# The four-point form of Hedin's equations

The self-energy and the response of the Green's function to a non-local source determine each other through one kernel with four arguments. The steps below derive this pair of equations, reduce it to the $GW$ approximation, recover Hedin's five equations from it, and evaluate it for one electron on two sites. At each **Predict**, work out an answer before reading on.

## 1. Premises and conventions

Set $\hbar=1$. The electrons have the Hamiltonian

$$H=\int dx\,\psi^\dagger(x)\,h\,\psi(x)+\frac12\iint dx\,dx'\,\psi^\dagger(x)\psi^\dagger(x')\,v(x,x')\,\psi(x')\psi(x).$$

Here $x$ collects position and spin, $h$ is the one-body operator, and $v$ is real, symmetric and independent of spin. On a lattice the integrals are sums.

A numeral stands for $1=(x_1,t_1)$, and $v(1,2)=v(x_1,x_2)\,\delta(t_1-t_2)$. **A barred numeral is integrated over.** Objects with four arguments multiply as matrices whose rows and columns are pairs:

$$(AB)(1,2;3,4)=A(1,2;\bar5,\bar6)\,B(\bar5,\bar6;3,4).$$

The field operators evolve with $H$. A source $U(1,2)$, non-local in space and time, enters the averages through

$$S=\exp\!\big[-i\,\psi^\dagger(\bar1)\,U(\bar1,\bar2)\,\psi(\bar2)\big],\qquad \langle A\rangle=\frac{\langle\Psi_0|T\,S\,A|\Psi_0\rangle}{\langle\Psi_0|T\,S|\Psi_0\rangle},$$

where $T$ is fermionic time ordering. The Green's function is

$$G(1,2)=-i\,\langle\psi(1)\,\psi^\dagger(2)\rangle. \tag{1}$$

Where a density or the instantaneous interaction puts creation and annihilation operators at the same time, the creation operator is taken infinitesimally later. With $\hat n=\psi^\dagger\psi$, the density is then $n(1)=\langle\hat n(1)\rangle=-iG(1,1)$.

We use three premises.

1. The temperature is zero, and $\Psi_0$ is a non-degenerate ground state at fixed electron number.
2. Near $U=0$, $G$ is differentiable with respect to $U$ and has an inverse $G^{-1}$.
3. The self-energy, defined in Section 3, is a differentiable functional of $G$ and depends on $U$ through $G$ alone.

The source is set to zero after the derivatives have been taken.

## 2. What the source measures

Define the four-point response

$$L(1,2;3,4)=\frac{\delta G(1,2)}{\delta U(3,4)}.$$

> **Predict.** The source appears in both the numerator and the denominator of $G$. What does each contribute to $L$?

Under $T$, differentiating $S$ inserts $-i\psi^\dagger(3)\psi(4)$. This pair moves past other operators without a change of sign. The numerator therefore gives an average of four fields, and the denominator gives a product of two averages:

$$L(1,2;3,4)=-\langle\psi^\dagger(3)\psi(4)\psi(1)\psi^\dagger(2)\rangle+i\,G(1,2)\,\langle\psi^\dagger(3)\psi(4)\rangle. \tag{2}$$

Set $4=3$, multiply by $i$ and rearrange:

$$-i\,\langle\hat n(3)\psi(1)\psi^\dagger(2)\rangle=n(3)\,G(1,2)+i\,L(1,2;3,3). \tag{3}$$

A local source $U(1,2)=\varphi(1)\delta(1,2)$ is an ordinary potential. Since $n(1)=-iG(1,1)$, the density response to it is a contraction of $L$:

$$\chi(1,2)=\frac{\delta n(1)}{\delta\varphi(2)}=-i\,L(1,1;2,2). \tag{4}$$

## 3. The equation of motion defines the self-energy

The commutator of $\psi$ with $H$ gives

$$i\,\partial_{t_1}\psi(1)=h(1)\psi(1)+v(1,\bar3)\,\hat n(\bar3)\,\psi(1).$$

> **Predict.** In Eq. (1) the time $t_1$ also appears in the time ordering. Which extra terms does its derivative produce?

The ordered product jumps by an anticommutator whenever $t_1$ passes the time of a creation operator. Passing $\psi^\dagger(2)$ gives $\delta(1,2)$. Passing a $\psi^\dagger$ inside $S$ replaces $\psi(1)$ by $i(-i)\,U(1,\bar3)\psi(\bar3)$. Together,

$$[i\partial_{t_1}-h(1)]\,G(1,2)=\delta(1,2)+U(1,\bar3)G(\bar3,2)-i\,v(1,\bar3)\,\langle\hat n(\bar3)\psi(1)\psi^\dagger(2)\rangle.$$

By Eq. (3) the last term equals $V_H(1)G(1,2)+i\,v(1,\bar3)L(1,2;\bar3,\bar3)$, with the Hartree potential

$$V_H(1)=v(1,\bar3)\,n(\bar3)=-i\,v(1,\bar3)\,G(\bar3,\bar3). \tag{5}$$

Premise 2 lets us write the remaining piece as $\Sigma_{xc}(1,\bar4)G(\bar4,2)$, where

$$\Sigma_{xc}(1,2)=i\,v(1,\bar3)\,L(1,\bar4;\bar3,\bar3)\,G^{-1}(\bar4,2). \tag{6}$$

Call the full self-energy $M(1,2)=V_H(1)\delta(1,2)+\Sigma_{xc}(1,2)$, and put $G_0^{-1}(1,2)=[i\partial_{t_1}-h(1)]\delta(1,2)$. Multiplying the equation of motion by $G^{-1}$ from the right gives the Dyson equation

$$G^{-1}=G_0^{-1}-U-M. \tag{7}$$

Equation (6) expresses the self-energy through $L$, so we next need an equation for $L$.

## 4. The Bethe–Salpeter equation

> **Predict.** Differentiate Eq. (7) with respect to $U$. What would $L$ be if $M$ were held fixed, and what is added when $M$ responds?

Varying $GG^{-1}=1$ gives $\delta G=-G\,(\delta G^{-1})\,G$. Since $G_0^{-1}$ does not contain $U$, this is $\delta G=G\,(\delta U+\delta M)\,G$, or

$$L(1,2;3,4)=G(1,3)G(4,2)+G(1,\bar5)G(\bar6,2)\,\frac{\delta M(\bar5,\bar6)}{\delta U(3,4)}.$$

At fixed $M$ the first term is the whole response. We name it

$$L_0(1,2;3,4)=G(1,3)\,G(4,2).$$

For the second term define the kernel

$$\Xi(1,2;3,4)=\frac{\delta\,[V_H(1)\delta(1,2)+\Sigma_{xc}(1,2)]}{\delta G(3,4)}. \tag{8}$$

By premise 3 the chain rule applies and gives $\delta M/\delta U=\Xi L$. Hence

$$\boxed{L=L_0+L_0\,\Xi\,L.} \tag{9}$$

This is the Bethe–Salpeter equation. It carries no explicit factor of $i$, because with our definitions those factors sit inside $\Xi$.

## 5. The self-energy in four-point form

> **Predict.** Insert Eq. (9) into Eq. (6). What happens to the factor $G^{-1}$?

Equation (6) needs $L$ with its last two arguments equal:

$$L(1,4;3,3)=G(1,3)\,G(3,4)+G(1,\bar5)\,G(\bar6,4)\,(\Xi L)(\bar5,\bar6;3,3).$$

Each term contains one Green's function whose second argument is $4$. Integration against $G^{-1}(4,2)$ turns it into a delta function, $\delta(3,2)$ in the first term and $\delta(6,2)$ in the second. The inverse disappears, leaving

$$\boxed{\Sigma_{xc}(1,2)=i\,G(1,2)\,v(1,2)+i\,v(1,\bar3)\,G(1,\bar5)\,\Xi(\bar5,2;\bar7,\bar8)\,L(\bar7,\bar8;\bar3,\bar3).} \tag{10}$$

The first term is the exchange self-energy $\Sigma_x$. The equal-time rule makes its sign explicit:

$$\Sigma_x(1,2)=-v(1,2)\,\langle\psi^\dagger(2)\psi(1)\rangle.$$

The second term is the correlation self-energy $\Sigma_c$.

Equations (7) to (10), with Eq. (5) and $U=0$, are the **four-point form of Hedin's equations**. In short notation,

$$G^{-1}=G_0^{-1}-V_H-\Sigma_{xc},\qquad \Xi=\frac{\delta(V_H+\Sigma_{xc})}{\delta G},$$

$$L=GG+GG\,\Xi\,L,\qquad \Sigma_{xc}=iGv+i\,vG\,\Xi\,L.$$

They are four equations for $G$, $\Xi$, $L$ and $\Sigma_{xc}$, and they hold under premises 1 to 3 with no expansion in $v$. An approximation is defined by replacing Eq. (8) with a chosen kernel.

## 6. The Hartree kernel gives GW

> **Predict.** Keep just the derivative of $V_H$ in $\Xi$. Which arguments does this kernel tie together, and what is left of $L$ in Eq. (10)?

Differentiating Eq. (5) gives

$$\Xi_H(1,2;3,4)=-i\,\delta(1,2)\,\delta(3,4)\,v(1,3). \tag{11}$$

Both pairs are closed. By Eq. (4), the kernel therefore picks out the density response:

$$(\Xi_H L)(1,2;3,3)=\delta(1,2)\,v(1,\bar4)\,\chi(\bar4,3). \tag{12}$$

Define the screened interaction as the bare one plus the potential of the density it induces,

$$W(1,2)=v(1,2)+v(1,\bar3)\,\chi(\bar3,\bar4)\,v(\bar4,2). \tag{13}$$

Inserting Eq. (12) into Eq. (10) and using the symmetry of $v$ gives

$$\Sigma_{xc}(1,2)=i\,G(1,2)\big[v(2,1)+v(2,\bar4)\chi(\bar4,\bar3)v(\bar3,1)\big]=i\,G(1,2)\,W(2,1).$$

The same kernel must now be used in Eq. (9). Close both outer pairs, multiply by $-i$ and apply Eq. (12) again:

$$\chi=P_0+P_0\,v\,\chi,\qquad P_0(1,2)=-i\,G(1,2)\,G(2,1).$$

This is the random-phase approximation for $\chi$. It implies $\chi v=P_0W$, so Eq. (13) becomes $W=v+vP_0W$. The single choice $\Xi=\Xi_H$ thus yields both parts of the $GW$ approximation: the product $iGW$ and the random-phase screening in $W$.

## 7. Separating the Hartree kernel recovers P, W and the vertex

Return to the full kernel and split it as $\Xi=\Xi_H+\Xi_{xc}$, with $\Xi_{xc}=\delta\Sigma_{xc}/\delta G$. Assume in addition that $1-L_0\Xi_{xc}$ is invertible, and define $\tilde L$ by

$$\tilde L=L_0+L_0\,\Xi_{xc}\,\tilde L. \tag{14}$$

> **Predict.** Which equation links $L$ to $\tilde L$? Which contraction of $\tilde L$ takes the place of $P_0$?

Write Eq. (9) as $(1-L_0\Xi_{xc})L=L_0+L_0\Xi_HL$. Multiply by $(1-L_0\Xi_{xc})^{-1}$, which by Eq. (14) turns $L_0$ into $\tilde L$:

$$L=\tilde L+\tilde L\,\Xi_H\,L.$$

Closing the last pair and using Eq. (12) gives

$$L(1,2;3,3)=\tilde L(1,2;\bar4,\bar4)\,\epsilon^{-1}(\bar4,3),\qquad \epsilon^{-1}=1+v\chi. \tag{15}$$

The inverse dielectric function $\epsilon^{-1}$ is the derivative of $\varphi+V_H$ with respect to $\varphi$. So $\tilde L$ is the response to the sum of the applied and Hartree potentials. Define the polarizability $P(1,2)=-i\tilde L(1,1;2,2)$. Closing the first pair of Eq. (15) gives $\chi=P+Pv\chi$, hence $\chi v=PW$ and

$$W=v+v\,P\,W. \tag{16}$$

Next define the three-point vertex

$$\Gamma(1,2;3)=\delta(1,3)\,\delta(2,3)+(\Xi_{xc}\tilde L)(1,2;3,3).$$

With it, Eq. (14) reads

$$\tilde L(1,2;3,3)=G(1,\bar4)\,G(\bar5,2)\,\Gamma(\bar4,\bar5;3). \tag{17}$$

Substituting Eq. (17) into the definitions of $P$ and $\Gamma$ gives

$$P(1,2)=-i\,G(1,\bar3)\,G(\bar4,1)\,\Gamma(\bar3,\bar4;2), \tag{18}$$

$$\Gamma(1,2;3)=\delta(1,3)\delta(2,3)+\frac{\delta\Sigma_{xc}(1,2)}{\delta G(\bar4,\bar5)}\,G(\bar4,\bar6)\,G(\bar7,\bar5)\,\Gamma(\bar6,\bar7;3). \tag{19}$$

> **Predict.** Put Eqs. (15) and (17) into Eq. (6). Where does the bare interaction go?

It combines with $\epsilon^{-1}$, because Eq. (13) says $W=\epsilon^{-1}v$. The factor $G^{-1}$ again cancels one Green's function, and

$$\Sigma_{xc}(1,2)=i\,G(1,\bar3)\,\Gamma(\bar3,2;\bar4)\,W(\bar4,1). \tag{20}$$

Equations (7), (16), (18), (19) and (20) are Hedin's five equations. Setting $\Xi_{xc}=0$ reduces $\Gamma$ to its delta functions and returns the result of Section 6.

## 8. Illustration: one electron in the Hubbard dimer

### The model and its propagators

Take two sites with hopping $J>0$ and on-site repulsion $u>0$:

$$H=-J\sum_\sigma\big(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\big)+u\sum_{j}n_{j\uparrow}n_{j\downarrow}.$$

This is the Hamiltonian of Section 1 with $v_{jk}=u\,\delta_{jk}$ for every pair of spins, since the equal-spin term vanishes by $c_{j\sigma}^2=0$. Subscripts $j,k$ label sites. With $s_1=1$ and $s_2=-1$, the bonding orbital $b$ has amplitudes $1/\sqrt2$ and energy $-J$. The antibonding orbital $a$ has amplitudes $s_j/\sqrt2$ and energy $J$.

One electron occupies $b$. An infinitesimal magnetic field selects spin up, so that premise 1 holds. Then $V_H=u/2$ for both spins, while $\Sigma_x$ is $-u/2$ for spin up and zero for spin down. The Hartree–Fock levels are

$$\varepsilon_b^\uparrow=-J,\qquad\varepsilon_a^\uparrow=J,\qquad\varepsilon_b^\downarrow=-J+\frac u2,\qquad\varepsilon_a^\downarrow=J+\frac u2.$$

With the transform $f(\omega)=\int dt\,e^{i\omega t}f(t)$ in $t=t_1-t_2$, the Hartree–Fock propagators are

$$G^\sigma_{jk}(\omega)=\frac{1/2}{\omega-\varepsilon_b^\sigma\pm i0}+\frac{s_js_k/2}{\omega-\varepsilon_a^\sigma+i0}.$$

The lower sign belongs to the occupied level $b\uparrow$. We evaluate Eqs. (9) and (10) once with these propagators, keep $V_H$ and $\Sigma_x$ at the values above, and then solve the Dyson equation.

### Two kernels

Differentiating $\Sigma_x=iGv$ gives the exchange kernel

$$\Xi_x(1,2;3,4)=i\,v(1,2)\,\delta(1,3)\,\delta(2,4).$$

We take $\Xi=\Xi_H+\lambda\,\Xi_x$. The choice $\lambda=0$ is $GW$, and $\lambda=1$ adds exchange to the kernel.

> **Predict.** For an on-site interaction, what is $\Xi_H+\Xi_x$ when all four spins are equal?

It vanishes. Both kernels put all four arguments on one site at one time, and their prefactors are $-iu$ and $+iu$. A density source does not flip spins, so the two members of each pair in Eq. (10) share a spin. Between a pair of spin $\sigma$ and a pair of spin $\sigma'$ the kernel is

$$\Xi^{\sigma\sigma'}=-iu\,(1-\lambda\,\delta_{\sigma\sigma'}). \tag{21}$$

### Solving the Bethe–Salpeter equation

The closed form of $-iL_0$ is

$$P^\sigma_{0,jk}(\omega)=-i\int\frac{d\omega'}{2\pi}\,G^\sigma_{jk}(\omega+\omega')\,G^\sigma_{kj}(\omega').$$

For spin down all poles lie in the lower half-plane, so the integral is zero. For spin up the products of one occupied and one empty level contribute:

$$P^\uparrow_{0,jk}(\omega)=\frac{s_js_k}{4}\left[\frac1{\omega-2J+i0}-\frac1{\omega+2J-i0}\right]=\frac{s_js_k\,J}{\omega^2-4J^2}.$$

Because $P_0^\downarrow=0$, the whole response lies in the up–up block, and Eq. (9) becomes $\chi=P_0^\uparrow+(1-\lambda)\,u\,P_0^\uparrow\chi$. The matrix with entries $s_js_k$ squares to twice itself, so

$$\chi_{jk}(\omega)=\frac{s_js_k\,J}{\omega^2-\Omega^2},\qquad \Omega^2=4J^2+2(1-\lambda)\,uJ. \tag{22}$$

### The correlation self-energy

Insert Eq. (21) and $L=i\chi$ into Eq. (10). The responding pair has spin up, so

$$\Sigma^\sigma_{c,jk}(\omega)=i\,u^2\kappa_\sigma\int\frac{d\omega'}{2\pi}\,G^\sigma_{jk}(\omega+\omega')\,\chi_{kj}(\omega'),\qquad \kappa_\uparrow=1-\lambda,\quad\kappa_\downarrow=1.$$

Split $\chi$ into its two poles, each with prefactor $s_js_kJ/(2\Omega)$. Closing the contour on the side away from the pole of $G$ gives

$$i\int\frac{d\omega'}{2\pi}\,\frac{1}{\omega+\omega'-\varepsilon\pm i0}\left[\frac1{\omega'-\Omega+i0}-\frac1{\omega'+\Omega-i0}\right]=\frac1{\omega-\varepsilon\mp\Omega\pm i0}.$$

The factor $s_js_k$ interchanges the bonding and antibonding projectors. With $g=u^2J/(2\Omega)$, and the infinitesimals left implicit,

$$\Sigma^\sigma_{c,b}=\frac{\kappa_\sigma\,g}{\omega-\varepsilon_a^\sigma-\Omega},\qquad \Sigma^\uparrow_{c,a}=\frac{\kappa_\uparrow\,g}{\omega-\varepsilon_b^\uparrow+\Omega},\qquad \Sigma^\downarrow_{c,a}=\frac{g}{\omega-\varepsilon_b^\downarrow-\Omega}. \tag{23}$$

In the bonding channel the Dyson equation $\omega-\varepsilon_b^\sigma=\Sigma^\sigma_{c,b}(\omega)$ is quadratic. With $\Delta=2J+\Omega$, its lower root and the weight $Z=(1-\partial_\omega\Sigma_c)^{-1}$ of that root are

$$\omega^\sigma=\varepsilon_b^\sigma+\frac\Delta2-\sqrt{\frac{\Delta^2}4+\kappa_\sigma g},\qquad Z^\sigma=\frac12\left[1+\frac{\Delta}{\sqrt{\Delta^2+4\kappa_\sigma g}}\right]. \tag{24}$$

The pole $\omega^\uparrow$ describes removal of the electron, and $\omega^\downarrow$ describes addition of a second electron with opposite spin.

### Comparison with direct diagonalisation

> **Predict.** Without any Green's function equation, where must the spin-up poles lie? Which value of $\lambda$ puts them there?

Removing the electron leaves the empty dimer, so the removal pole is at $-J$. Adding a second spin-up electron gives the state $a\uparrow b\uparrow$, which has no double occupancy and energy zero, so the addition pole is at $J$. Both have unit weight. These are the Hartree–Fock poles, and therefore $\Sigma_c^\uparrow=0$.

For spin down, $G$ is a diagonal element of $[\omega-(H+J)]^{-1}$ in the two-electron space. Between orbital product states, the interaction has the element $u/2$ if the four labels include an even number of $a$'s, and zero otherwise. In the bases $(b\uparrow b\downarrow,\ a\uparrow a\downarrow)$ and $(b\uparrow a\downarrow,\ a\uparrow b\downarrow)$, the blocks of $H+J$ are

$$\begin{pmatrix}-J+u/2&u/2\\u/2&3J+u/2\end{pmatrix},\qquad\begin{pmatrix}J+u/2&u/2\\u/2&J+u/2\end{pmatrix}.$$

Eliminating the second state of each block gives

$$\Sigma^\downarrow_{c,b}=\frac{u^2/4}{\omega-3J-u/2},\qquad\Sigma^\downarrow_{c,a}=\frac{u^2/4}{\omega-J-u/2}.$$

For $\lambda=1$ we have $\Omega=2J$, $g=u^2/4$ and $\kappa_\uparrow=0$, and Eq. (23) coincides with these results for both spins. For the one-electron dimer, a single evaluation with Hartree–Fock propagators and the kernel $\Xi_H+\Xi_x$ thus reproduces the diagonalisation at every $u>0$.

### Numbers

Take the assumed model parameters $J$ = 1 eV and $u$ = 4 eV. The first two columns of values follow from Eqs. (22) and (24).

| Quantity | $\lambda=0$ ($GW$) | $\lambda=1$ | Diagonalisation |
|---|---|---|---|
| Neutral excitation $\Omega$ (eV) | 3.464 | 2.000 | 2.000 |
| Removal pole $\omega^\uparrow$ (eV) | -1.394 | -1.000 | -1.000 |
| Weight $Z^\uparrow$ | 0.937 | 1 | 1 |
| Addition pole $\omega^\downarrow$ (eV) | 0.606 | 0.172 | 0.172 |
| Weight $Z^\downarrow$ | 0.937 | 0.854 | 0.854 |
| Gap $\omega^\downarrow-\omega^\uparrow$ (eV) | 2.000 | 1.172 | 1.172 |

> **Predict.** Why is the $GW$ gap equal to $u/2$, its Hartree–Fock value?

The Hartree kernel does not distinguish spins, so $\kappa_\uparrow=\kappa_\downarrow$ and Eq. (24) shifts both levels by the same amount. The spin-up electron is then screened by a response that consists of its own motion, and its removal pole lies 0.394 eV below $-J$.

The exchange kernel cancels this equal-spin coupling in both places where $\Xi$ appears. In Eq. (9) it brings the neutral excitation from 3.46 eV to 2 eV. In Eq. (10) it removes the spin-up correlation self-energy and keeps the spin-down one. Together the two changes take the model's gap from 2 eV to 1.17 eV.

Equation (24) gives the gap for either kernel at any repulsion, and the figure plots it against $u$ at fixed $J$ = 1 eV. The two kernels agree to first order in $u$, but the $GW$ gap $u/2$ grows without bound. The gap for $\lambda=1$, which is $u/2+2J-\sqrt{4J^2+u^2/4}$, coincides with the diagonalisation throughout and approaches $2J$ from below at large $u$.

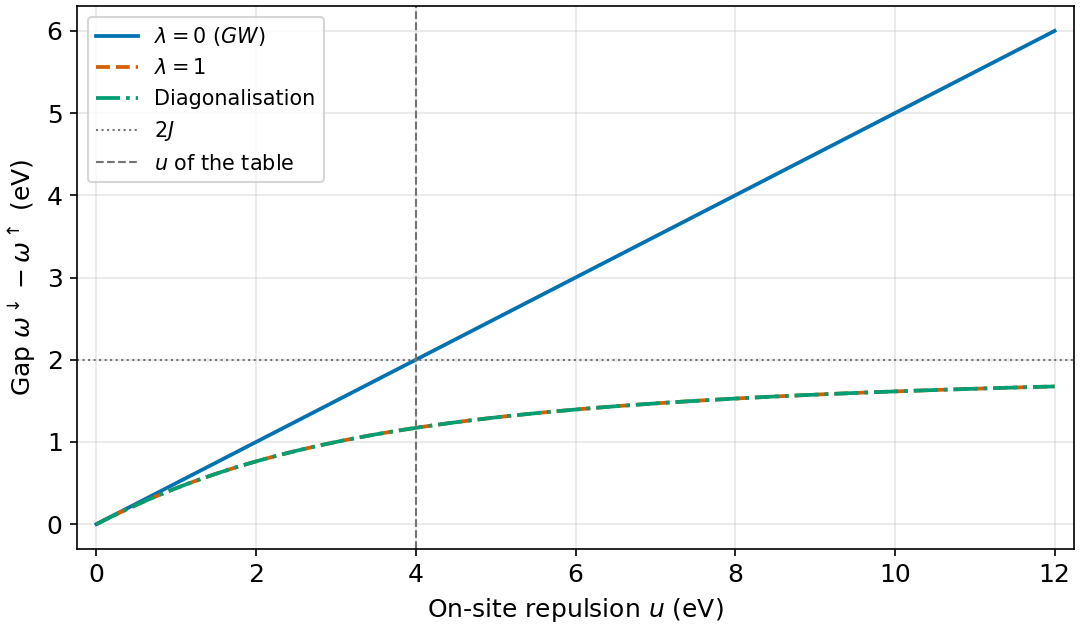

